# Classical Cauchy–Schwarz bounds on $g^{(2)}$ and the quantum minimum

The second-order correlation $g^{(2)}$ is the mean number of pairs of detection events divided by the product of the mean numbers of single events. For light described by a random classical intensity it obeys three inequalities, which follow from the fact that the average of a square cannot be negative. For light described by photons it can violate all three, and its lower limit is set by the fact that a photon number is an integer.

## 1. Classical light: premises and definitions

Angle brackets denote an average over an ensemble of repeated runs. The intensity $I(t)$ is the optical power reaching a detector, averaged over an optical cycle. The classical description rests on three premises.

**C1 (positive distribution).** Each intensity is a non-negative random quantity. The intensities of all beams, at all times considered, have a joint probability distribution that is non-negative and normalised.

**C2 (moments).** Each intensity has a non-zero mean and a finite mean square.

**C3 (stationarity).** The joint distribution is unchanged when all times are shifted by the same amount.

By C3, the moments $\langle I\rangle$ and $\langle I^2\rangle$ do not depend on time, and the average of a product at two times depends on their difference $\tau$ alone. For one beam we define the normalised autocorrelation

$$
g^{(2)}(\tau)=\frac{\langle I(t)\,I(t+\tau)\rangle}{\langle I\rangle^2}. \tag{1}
$$

For two beams, labelled 1 and 2, we define

$$
g_{ij}(\tau)=\frac{\langle I_i(t)\,I_j(t+\tau)\rangle}{\langle I_i\rangle\langle I_j\rangle},\qquad i,j\in\{1,2\}. \tag{2}
$$

Here $g_{11}$ and $g_{22}$ are the autocorrelations of the two beams and $g_{12}$ is their cross-correlation. The superscript is dropped on these three to keep the notation short.

In this convention the mean is not subtracted before the product is formed, so statistically independent intensities give the value 1. Multiplying an intensity by a constant gain leaves (1) and (2) unchanged. Since intensities are non-negative, all these correlations are non-negative too.

## 2. The Cauchy–Schwarz inequality for averages

Let $X$ and $Y$ be real random variables with finite mean squares, and let $\lambda$ be a real number. The quantity $(X-\lambda Y)^2$ is non-negative in every run. Averaging it with non-negative probabilities gives

$$
0\le\langle (X-\lambda Y)^2\rangle=\langle X^2\rangle-2\lambda\langle XY\rangle+\lambda^2\langle Y^2\rangle .
$$

For $\langle Y^2\rangle>0$ the right side is a parabola in $\lambda$ that opens upwards. Its derivative vanishes at $\lambda=\langle XY\rangle/\langle Y^2\rangle$, and inserting this value gives

$$
0\le\langle X^2\rangle-\frac{\langle XY\rangle^2}{\langle Y^2\rangle}.
$$

Multiplication by $\langle Y^2\rangle$ yields the Cauchy–Schwarz inequality,

$$
\langle XY\rangle^2\le\langle X^2\rangle\langle Y^2\rangle . \tag{3}
$$

Equality means that the average of the square vanishes, that is, $X=\lambda Y$ with probability one. If $\langle Y^2\rangle=0$, then $Y$ vanishes with probability one and (3) holds with zero on both sides. The positivity of the distribution entered in the first step, where a non-negative quantity was given a non-negative average.

## 3. The three classical bounds

Each bound follows from one choice of $X$ and $Y$ in (3).

### Zero delay

Take $X=I(t)$ and $Y=1$. Then $\langle I\rangle^2\le\langle I^2\rangle$, and division by $\langle I\rangle^2$ gives

$$
g^{(2)}(0)\ge 1. \tag{4}
$$

To see what the excess over 1 measures, write $\delta I=I-\langle I\rangle$. Because $\langle\delta I\rangle=0$, we have $\langle I^2\rangle=\langle I\rangle^2+\langle\delta I^2\rangle$, so

$$
g^{(2)}(0)=1+\frac{\langle\delta I^2\rangle}{\langle I\rangle^2}. \tag{5}
$$

The excess is the squared relative intensity noise. Equality in (4) therefore holds if and only if the intensity equals its mean with probability one.

### Finite delay

Take $X=I(t)$ and $Y=I(t+\tau)$. Inequality (3) becomes

$$
\langle I(t)I(t+\tau)\rangle^2\le\langle I(t)^2\rangle\,\langle I(t+\tau)^2\rangle .
$$

By stationarity the two factors on the right both equal $\langle I^2\rangle$. Taking the square root and dividing by $\langle I\rangle^2$ gives

$$
g^{(2)}(\tau)\le g^{(2)}(0). \tag{6}
$$

A stationary classical autocorrelation thus takes its largest value at zero delay.

### Two beams

Take $X=I_1(t)$ and $Y=I_2(t+\tau)$. With stationarity used once more to remove the time arguments on the right,

$$
\langle I_1(t)I_2(t+\tau)\rangle^2\le\langle I_1^2\rangle\langle I_2^2\rangle .
$$

Division by $\langle I_1\rangle^2\langle I_2\rangle^2$ gives

$$
g_{12}(\tau)^2\le g_{11}(0)\,g_{22}(0). \tag{7}
$$

The cross-correlation may be taken at any delay, while both autocorrelations are taken at zero delay.

### A value below 1 at finite delay

Bound (4) concerns zero delay. Consider the modulated beam $I(t)=I_0[1+\mu\cos(\Omega t+\varphi)]$, with depth $0<\mu\le1$ and a phase $\varphi$ distributed uniformly over a full cycle. It satisfies C1 to C3. In the average over $\varphi$ the terms linear in $\mu$ vanish, and the product of the two cosines averages to $\tfrac12\cos\Omega\tau$. Hence

$$
g^{(2)}(\tau)=1+\frac{\mu^2}{2}\cos\Omega\tau .
$$

This function obeys (4) and (6), yet it lies below 1 at $\Omega\tau=\pi$. A value below 1 at a non-zero delay is therefore compatible with classical light.

## 4. From intensities to counts

To apply the bounds to a counting detector, divide time into non-overlapping gates of equal length that start at multiples of a period $T$. The energy arriving in gate $k$ is

$$
W_k=\int_{\text{gate }k}I(t)\,dt .
$$

The $W_k$ are non-negative random variables with a non-negative joint distribution, so they inherit C1. We require C2 for them, and in place of C3 we require that their statistics be unchanged by a shift of a whole number of periods. This covers a steady beam as well as a pulse train with one pulse per gate. The steps of Section 3 can be repeated with $W_k$ in place of $I(t)$. Bounds (4), (6) and (7) therefore hold for the gated correlation

$$
g^{(2)}(kT)=\frac{\langle W_0W_k\rangle}{\langle W\rangle^2}
$$

and its two-beam counterpart, whatever the gate length. From here on, $g^{(2)}$ and $g_{ij}$ mean the gated quantities.

**C4 (linear counting).** For given intensities, the counts in different gates and different detectors are independent Poisson variables. The mean count in a gate is $\kappa W$, where the constant $\kappa$ includes the transmission to that detector and its efficiency. The detectors have no dead time and no counts of their own.

A Poisson count $c$ of mean $\nu$ has

$$
\sum_{c=0}^{\infty}c(c-1)\,e^{-\nu}\frac{\nu^c}{c!}=\nu^2e^{-\nu}\sum_{c=2}^{\infty}\frac{\nu^{c-2}}{(c-2)!}=\nu^2 .
$$

Setting $\nu=\kappa W$ and averaging over $W$ gives $\langle c\rangle=\kappa\langle W\rangle$ and $\langle c(c-1)\rangle=\kappa^2\langle W^2\rangle$.

Now let a beam splitter feed two detectors, A and B. For given intensities their counts are independent, so the mean product of the count of A in gate 0 and the count of B in gate $k$ is $\kappa_A\kappa_B\langle W_0W_k\rangle$. The constants cancel on normalisation:

$$
g^{(2)}(0)=\frac{\langle c(c-1)\rangle}{\langle c\rangle^2},\qquad
g^{(2)}(kT)=\frac{\langle c_{A,0}\,c_{B,k}\rangle}{\langle c_A\rangle\langle c_B\rangle}. \tag{8}
$$

The second form includes $k=0$. With A placed in beam 1 and B in beam 2, the same ratio gives $g_{12}$. The right sides of (8) contain nothing but counts, so we take them as the definition of the correlations for quantum light as well.

The first form can be rearranged into the variance of the count,

$$
\operatorname{Var}c=\langle c\rangle+\langle c\rangle^2\left[g^{(2)}(0)-1\right].
$$

The first term is the shot noise. Bound (4) is thus equivalent to the statement that classical light, counted according to C4, has a count variance at or above shot noise.

## 5. One quantum mode

The quantum description replaces C1 to C4 by two premises.

**Q1 (state).** The light in a gate occupies one mode, with annihilation and creation operators that obey $[\hat a,\hat a^\dagger]=1$. The number operator $\hat m=\hat a^\dagger\hat a$ has eigenstates $|m\rangle$ with $m=0,1,2,\dots$ A density operator $\hat\rho$ assigns them the probabilities $P_m=\langle m|\hat\rho|m\rangle\ge0$, which sum to 1. The mean photon number $n=\langle m\rangle$ is positive and need not be an integer, and $\langle m^2\rangle$ is finite.

**Q2 (photon counting).** Each photon, independently of the others, is registered by detector A with probability $\eta_A$, is registered by detector B with probability $\eta_B$, or is lost. No photon is registered twice, and there are no other counts.

Suppose that the gate contains $m$ photons. The mean counts are $\eta_Am$ and $\eta_Bm$. The product $c_Ac_B$ is the number of ordered pairs of photons in which the first is registered by A and the second by B. There are $m(m-1)$ ordered pairs of different photons, and each qualifies with probability $\eta_A\eta_B$. Averaging over $P_m$ gives

$$
\langle c_A\rangle=\eta_An,\qquad \langle c_B\rangle=\eta_Bn,\qquad \langle c_Ac_B\rangle=\eta_A\eta_B\langle m(m-1)\rangle . \tag{9}
$$

The same pair counting for one detector gives $\langle c_A(c_A-1)\rangle=\eta_A^2\langle m(m-1)\rangle$. Both ratios in (8) therefore have the same value at zero delay:

$$
g^{(2)}(0)=\frac{\langle m(m-1)\rangle}{n^2}=\frac{\langle\hat a^\dagger\hat a^\dagger\hat a\hat a\rangle}{\langle\hat a^\dagger\hat a\rangle^2}. \tag{10}
$$

The operator form follows from the commutator, since $\hat a^\dagger\hat a^\dagger\hat a\hat a=\hat a^\dagger(\hat a\hat a^\dagger-1)\hat a=\hat m^2-\hat m$. The efficiencies have cancelled, so a loss that removes each photon independently with the same probability leaves $g^{(2)}(0)$ unchanged.

Inserting $\langle m^2\rangle=n^2+\operatorname{Var}m$ into (10) gives

$$
g^{(2)}(0)=1+\frac{\operatorname{Var}m}{n^2}-\frac1n . \tag{11}
$$

Compared with the classical expression (5), there is an extra term $-1/n$. It arises because a photon cannot form a pair with itself. The variance is still non-negative, but this now implies the weaker condition

$$
g^{(2)}(0)\ge1-\frac1n . \tag{12}
$$

The classical bound is recovered for mixtures of coherent states, which are defined by $\hat a|\alpha\rangle=\alpha|\alpha\rangle$. Let $\hat\rho=\int w(\alpha)\,|\alpha\rangle\langle\alpha|\,d^2\alpha$ with a normalised weight $w\ge0$. Then

$$
n=\int w\,|\alpha|^2\,d^2\alpha,\qquad \langle\hat a^\dagger\hat a^\dagger\hat a\hat a\rangle=\int w\,|\alpha|^4\,d^2\alpha .
$$

The variable $|\alpha|^2$ satisfies C1, and (3) gives $g^{(2)}(0)\ge1$. A state with $g^{(2)}(0)<1$ consequently cannot be written as a mixture of coherent states with non-negative weight.

## 6. The quantum minimum

Equality in (12) requires zero variance, which means that $m$ equals $n$ in every run. This is impossible when $n$ is not an integer. To find the true minimum at fixed $n$, we must use the integer character of $m$.

### The lower bound

Split the mean into its integer and fractional parts:

$$
N=\lfloor n\rfloor,\qquad f=n-N,\qquad 0\le f<1 .
$$

Consider the product $(m-N)(m-N-1)$. It vanishes at $m=N$ and at $m=N+1$. For integers $m<N$ both factors are negative, and for integers $m>N+1$ both are positive. No integer lies strictly between $N$ and $N+1$, so the product is non-negative for every possible photon number.

Expanding it gives $m^2-(2N+1)m+N(N+1)$, which can be rearranged as

$$
m(m-1)=2Nm-N(N+1)+(m-N)(m-N-1).
$$

Now average over $P_m$. The first two terms on the right depend on the state through $n$ alone:

$$
\langle m(m-1)\rangle=N(2n-N-1)+\sum_{m=0}^{\infty}P_m\,(m-N)(m-N-1). \tag{13}
$$

Every term of the sum is non-negative. Dropping the sum and dividing by $n^2$ gives the result

$$
\boxed{\,g^{(2)}(0)\ge g_{\min}(n)=\frac{N(2n-N-1)}{n^2},\qquad N=\lfloor n\rfloor\,} \tag{14}
$$

### The states that reach it

Equality holds if and only if the sum in (13) vanishes, which requires $P_m=0$ for every $m$ other than $N$ and $N+1$. Normalisation and the prescribed mean then read $P_N+P_{N+1}=1$ and $NP_N+(N+1)P_{N+1}=n$. Their solution is

$$
P_N=1-f,\qquad P_{N+1}=f .
$$

The state $\sqrt{1-f}\,|N\rangle+\sqrt f\,|N+1\rangle$ has these probabilities, so the bound is attained for every $n>0$ and is a true minimum. Expression (10) involves the diagonal elements of $\hat\rho$ alone. Any other state with the same two probabilities, including their incoherent mixture, therefore attains it too.

This distribution has variance $f(1-f)$. Substitution in (11) gives a second form of the minimum,

$$
g_{\min}(n)=1-\frac1n+\frac{f(1-f)}{n^2}. \tag{15}
$$

Three cases follow from (14) and (15).

- For integer $n$, the minimum is $1-1/n$, reached by the number state $|n\rangle$. It is 0, 1/2 and 2/3 for one, two and three photons.
- For $0<n\le1$, the minimum is zero, because a mixture of zero and one photon supplies the mean without containing a pair.
- For non-integer $n$, the minimum lies above $1-1/n$. At $n=3/2$, for example, it is 4/9, whereas (12) gives 1/3.

### A limit on the mean photon number

Between neighbouring integers $N$ is constant, and differentiation of (14) gives

$$
\frac{dg_{\min}}{dn}=\frac{2N(N+1-n)}{n^3}.
$$

This is positive for $N\ge1$ and $N\le n<N+1$. As $n$ approaches $N+1$ from below, (14) tends to $N/(N+1)$, which is also its value at $n=N+1$. The minimum is thus continuous and, for $n\ge1$, strictly increasing. By (15) it tends to 1 at large $n$.

A given value $g=g^{(2)}(0)$ with $0<g<1$ therefore limits the mean to $n\le n_{\max}$, where $g_{\min}(n_{\max})=g$. The integer part $K$ of $n_{\max}$ is fixed by $1-1/K\le g<1-1/(K+1)$. On that interval (14) becomes the quadratic equation

$$
g\,n_{\max}^2-2K\,n_{\max}+K(K+1)=0 .
$$

Since $g<K/(K+1)$, both roots are real and positive, and their product $K(K+1)/g$ exceeds $(K+1)^2$. The larger root then exceeds $K+1$ and lies outside the interval. The smaller root is the required one:

$$
n_{\max}=\frac{K-\sqrt{K^2-gK(K+1)}}{g},\qquad K=\left\lfloor\frac{1}{1-g}\right\rfloor . \tag{16}
$$

Because the loss in Q2 does not change $g$, this limit applies to the photon number before the loss. With the total detection probability $\eta=\eta_A+\eta_B$, equation (9) gives $\langle c_A+c_B\rangle=\eta n$, and therefore

$$
\eta\ge\frac{\langle c_A+c_B\rangle}{n_{\max}}. \tag{17}
$$

The mean counts and coincidences thus set a lower limit on the efficiency of the whole optical path.

## 7. Several modes and two channels

The derivation of (14) used two properties of $m$: it is a non-negative integer, and its probabilities are non-negative. The total photon number of several orthogonal modes has both. If Q2 holds with the same detection probabilities for all these modes, the pair counting is also unchanged. The number form of (10), and equations (11) to (17), then apply with $m$ as the total photon number.

Next let two channels consist of separate sets of modes, with photon numbers $m_1$ and $m_2$ and means $n_1$ and $n_2$. Their number operators commute, so $m_1$ and $m_2$ have a non-negative joint distribution, and (3) gives

$$
\langle m_1m_2\rangle^2\le\langle m_1^2\rangle\langle m_2^2\rangle .
$$

There are $m_1m_2$ pairs with one photon from each channel, so $g_{12}=\langle m_1m_2\rangle/(n_1n_2)$. Within a channel, (10) gives $\langle m_i^2\rangle=n_i^2\,[g_{ii}(0)+1/n_i]$. Hence the quantum counterpart of (7) is

$$
g_{12}^2\le\left[g_{11}(0)+\frac1{n_1}\right]\left[g_{22}(0)+\frac1{n_2}\right]. \tag{18}
$$

Taking the two channels to be different gates of one beam, with identical statistics, gives the counterpart of (6):

$$
g^{(2)}(kT)\le g^{(2)}(0)+\frac1n,\qquad k\ne0 .
$$

The Cauchy–Schwarz inequality thus remains valid for photon numbers. The bounds on the correlations change because a zero-delay autocorrelation measures $\langle m(m-1)\rangle$, whereas the inequality involves $\langle m^2\rangle$.

## 8. Independent single-photon emitters

Consider $M$ emitters driven by one excitation pulse per gate, under three further premises.

**E1.** In each gate, emitter $j$ releases one photon with probability $p_j>0$ and no photon otherwise. Its emission is complete within that gate.

**E2.** The emitters radiate into mutually orthogonal modes, so their photon numbers add. Further modes carry a background with Poisson statistics and mean $b$ per gate. All modes have the same detection probabilities.

**E3.** The emitters and the background are statistically independent of one another, and different gates are independent and identically distributed.

The photon number of emitter $j$ is 0 or 1 and so equals its own square. It has mean $p_j$ and variance $p_j(1-p_j)$. The background has variance $b$. Means add, and variances of independent variables add, so

$$
n=\sum_jp_j+b,\qquad \operatorname{Var}m=n-\sum_jp_j^2 .
$$

Substitution in (11) gives

$$
g^{(2)}(0)=1-\frac{\sum_jp_j^2}{\left(\sum_jp_j+b\right)^2}. \tag{19}
$$

This source violates each classical bound.

- Equation (19) is below 1, contrary to (4).
- For $k\ne0$, the independence of the gates gives $g^{(2)}(kT)=1>g^{(2)}(0)$, contrary to (6).
- For $M\ge2$, divide the emitters between two channels, each with at least one emitter and its own independent background. Independence gives $g_{12}=1$, while (19) applied to each channel gives $g_{11}(0)<1$ and $g_{22}(0)<1$, contrary to (7).

Without background, (19) also has an upper limit. Inequality (3), with $X=p_j$, $Y=1$ and equal weights $1/M$, gives $\sum_jp_j^2\ge n^2/M$. Together with (14) this yields

$$
g_{\min}(n)\le g^{(2)}(0)\le1-\frac1M\qquad(b=0). \tag{20}
$$

The upper limit is reached when all $p_j$ are equal. The lower limit is reached when $N$ emitters have $p_j=1$ and, if $f>0$, one further emitter has $p_j=f$, because the total is then $N$ or $N+1$. The expressions $1-1/M$ and $1-1/n$ thus have different roles: the first is an upper limit set by the number of emitters, and the second is a lower limit set by the mean number of photons.

## 9. Numerical illustration: two or three SiV centres in a diamond nanocrystal

Model a diamond nanocrystal containing two or three silicon-vacancy (SiV) centres by premises E1 to E3 and Q2. The centres are assumed to emit in non-overlapping spectral lines, which makes their modes orthogonal. All source parameters are assumed, so the results belong to this model and are not measured properties of SiV centres.

The assumed emission probabilities per pulse are 0.9 for centre 1, 0.7 for centre 2 and, where it is present, 0.6 for centre 3. The assumed background is 0.1 photons per pulse. The assumed total detection probability $\eta$ is 0.002, shared equally between A and B.

At a pulse rate of 10 MHz, a run of 60 s supplies $L$ = 6.0 × 10⁸ gates, and we sum over that many gate pairs at each delay. By (8) and (9), the expected number of coincidences at delay $kT$ is

$$
C_k=L\left(\frac{\eta n}{2}\right)^2g^{(2)}(kT).
$$

For the two-channel comparison, an ideal spectral filter sends centre 1 to channel 1 and the remaining centres to channel 2. Each channel receives an independent background of mean $b/2$.

| Quantity | Two centres | Three centres |
|---|---|---|
| Mean photon number $n$ at the source | 1.70 | 2.30 |
| Coincidences $C_0$ | 954 | 2178 |
| Coincidences $C_k$, $k\ne0$ | 1734 | 3174 |
| $g^{(2)}(0)$, from (19) | 0.550 | 0.686 |
| Quantum minimum $g_{\min}(n)$, from (14) | 0.484 | 0.605 |
| Weaker bound $1-1/n$, from (12) | 0.412 | 0.565 |
| $g_{11}(0)$ | 0.102 | 0.102 |
| $g_{22}(0)$ | 0.129 | 0.534 |
| Classical limit on $g_{12}^2$, from (7) | 0.0132 | 0.0547 |
| Quantum limit on $g_{12}^2$, from (18) | 1.69 | 1.47 |
| Largest compatible mean $n_{\max}$, from (16) | 2.12 | 3.10 |

**Classical bounds.** In both cases $g^{(2)}(0)$ is below 1 and the zero-delay count is below the count at other delays, so (4) and (6) are violated. The model has $g_{12}^2=1$, which exceeds the classical limit (7) and stays below the quantum limit (18). No positive intensity distribution, counted according to C4, reproduces these correlations.

**Quantum minimum.** The two-centre source has $N=1$ and lies 0.066 above its minimum. The three-centre source has $N=2$ and lies 0.081 above its minimum. By (13), these gaps come from the gates whose photon number is neither $N$ nor $N+1$.

The correlation $g^{(2)}(0)$ of the two model sources, with background $b$ = 0.1, is plotted at their means $n$ = 1.70 and 2.30, together with the minimum (14) and the weaker bound (12), which is replaced by zero where it is negative. The minimum is zero up to $n=1$ and then rises in arcs that meet $1-1/n$ at the integers and lie above it in between. Both sources lie above this curve and below the classical bound of 1.

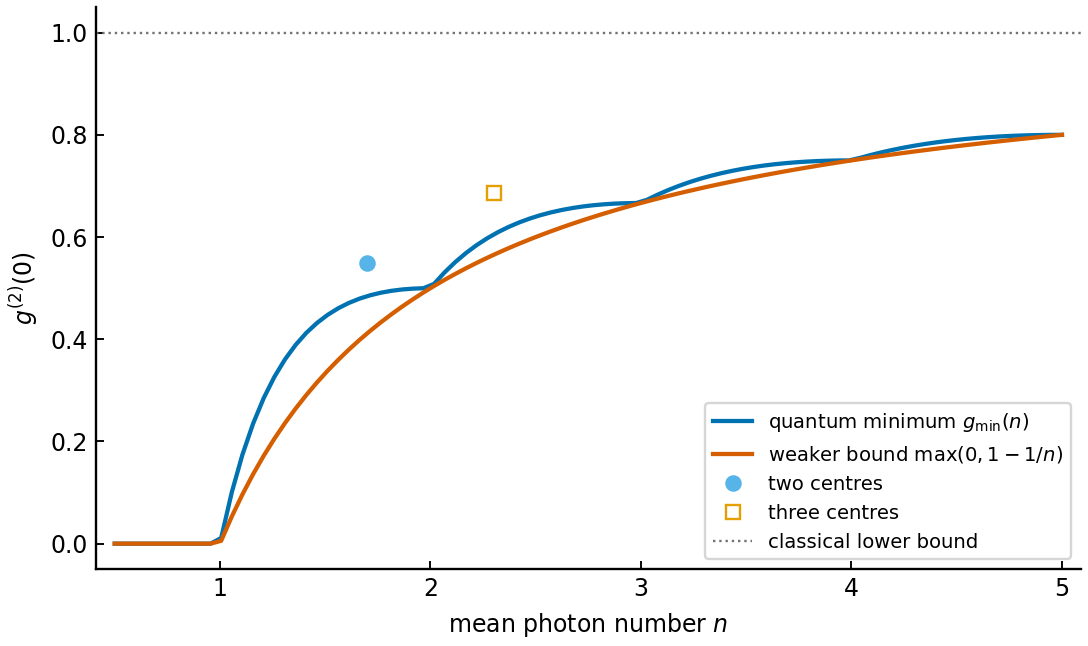

**Number of centres.** With the background removed, (19) gives 0.492 for two centres and 0.657 for three. These lie below 1/2 and 2/3 respectively, as (20) requires for unequal emission probabilities. With the background included, the tabulated values lie above 1/2 and 2/3. Setting them equal to $1-1/M$ gives $M$ = 2.22 for two centres and $M$ = 3.19 for three. The two-centre case without background shows that a value below 1/2 does not by itself establish a single centre.

**Source brightness.** An observer who knows the expected values of the single counts and coincidences, but not the source parameters, can use (16) to conclude that the nanocrystal emits on average at most 2.12 photons per pulse in the two-centre case and at most 3.10 in the three-centre case. By (17), the total detection probability is then at least 0.00161 and 0.00149 respectively, and both limits lie below the model's value of 0.002.